A crystalline film of thickness $L$ lies between two black walls, which absorb every phonon that arrives and emit equally in all directions. Diffusion with a temperature step at each wall gives its conductivity in one line:

$$k_{\rm eff}=\frac{k}{1+4\Lambda/(3L)},$$

where $k$ is the bulk value and $\Lambda$ the mean free path. The figure tests this formula against full transport for gray phonons, which all share one speed and one $\Lambda$.

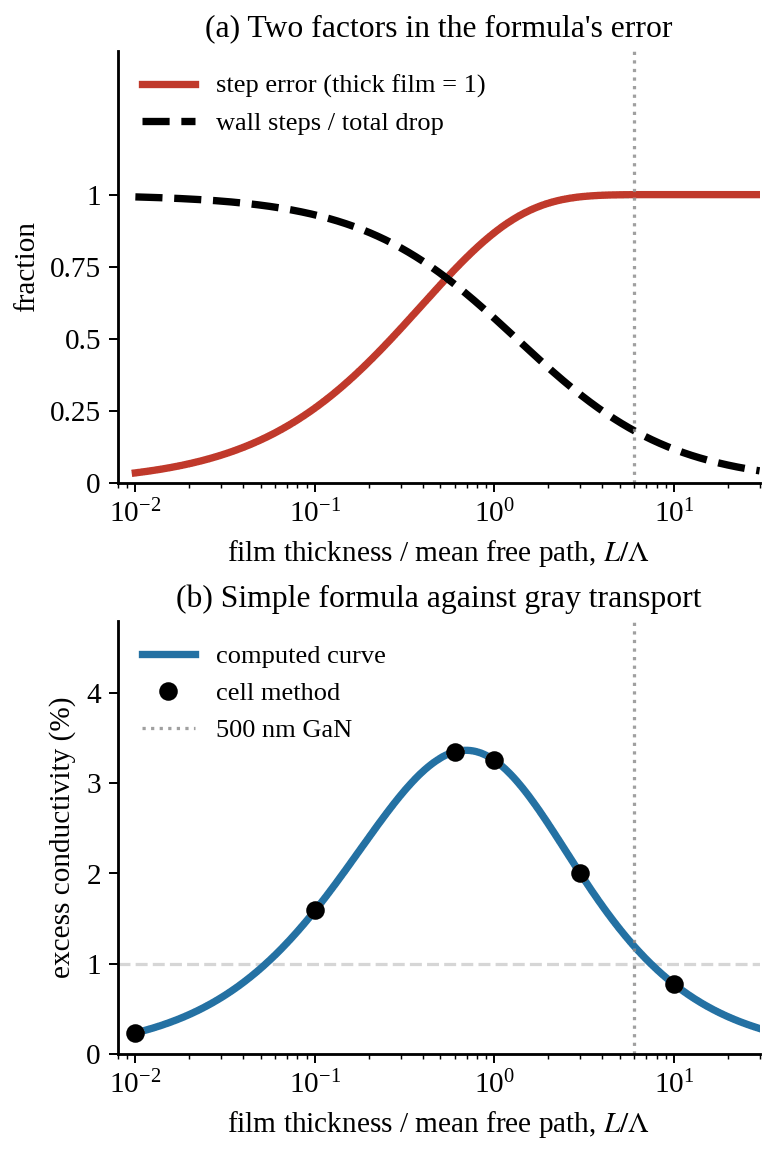

**Panel (a), left edge.** The black dashed curve says that nearly the whole temperature drop sits in the wall steps. The red curve says that these steps are almost exactly right. Phonons cross such a film with hardly any scattering, so the walls' emission sets the flux, and the formula has that emission built in.

**Panel (a), red plateau.** Here the step error is at its full size. The formula makes each step equal to the drop across $2\Lambda/3$ of film, while transport requires an effective $0.7104\,\Lambda$, which is 6.6 % more. The damage is limited because the steps are a shrinking share of the total. At any thickness,

$$\text{excess}=6.6\,\%\times\text{red}\times\text{black}.$$

**Panel (a), the crossing.** Read the common height, square it and multiply by 6.6 %. The result falls just short of the summit in panel (b). The summit itself lies a little to the right, because at the crossing red still climbs faster than black falls, and their product is still growing.

**Panel (b), the summit.** This is the worst case, at a thickness somewhat below one mean free path. If an error of 4 % is acceptable, the formula serves at every thickness drawn. The black dots, from a separate numerical solution in cells, follow the same hump.

**Panel (b), the pale dashed line.** For an error below 1 %, use the formula when

$$L\lesssim0.05\,\Lambda\quad\text{or}\quad L\gtrsim7.4\,\Lambda .$$

The two safe ranges have different causes: in the thin one the steps are accurate, in the thick one they matter little.

**Both panels, the dotted line.** A 500 nm gallium nitride film, with $\Lambda\approx83$ nm from rough typical inputs, is six mean free paths thick. Follow the line down from red to black in panel (a), form the product, and check it against the blue curve below. This film just misses the 1 % target; one slightly over 600 nm thick would meet it.

That margin holds for gray phonons only. If the mean free path instead varies as the inverse square of frequency, with the same bulk $k$, the formula overshoots for this film by about 28 %. For a real crystal, the spread of mean free paths can therefore matter far more than the hump in panel (b).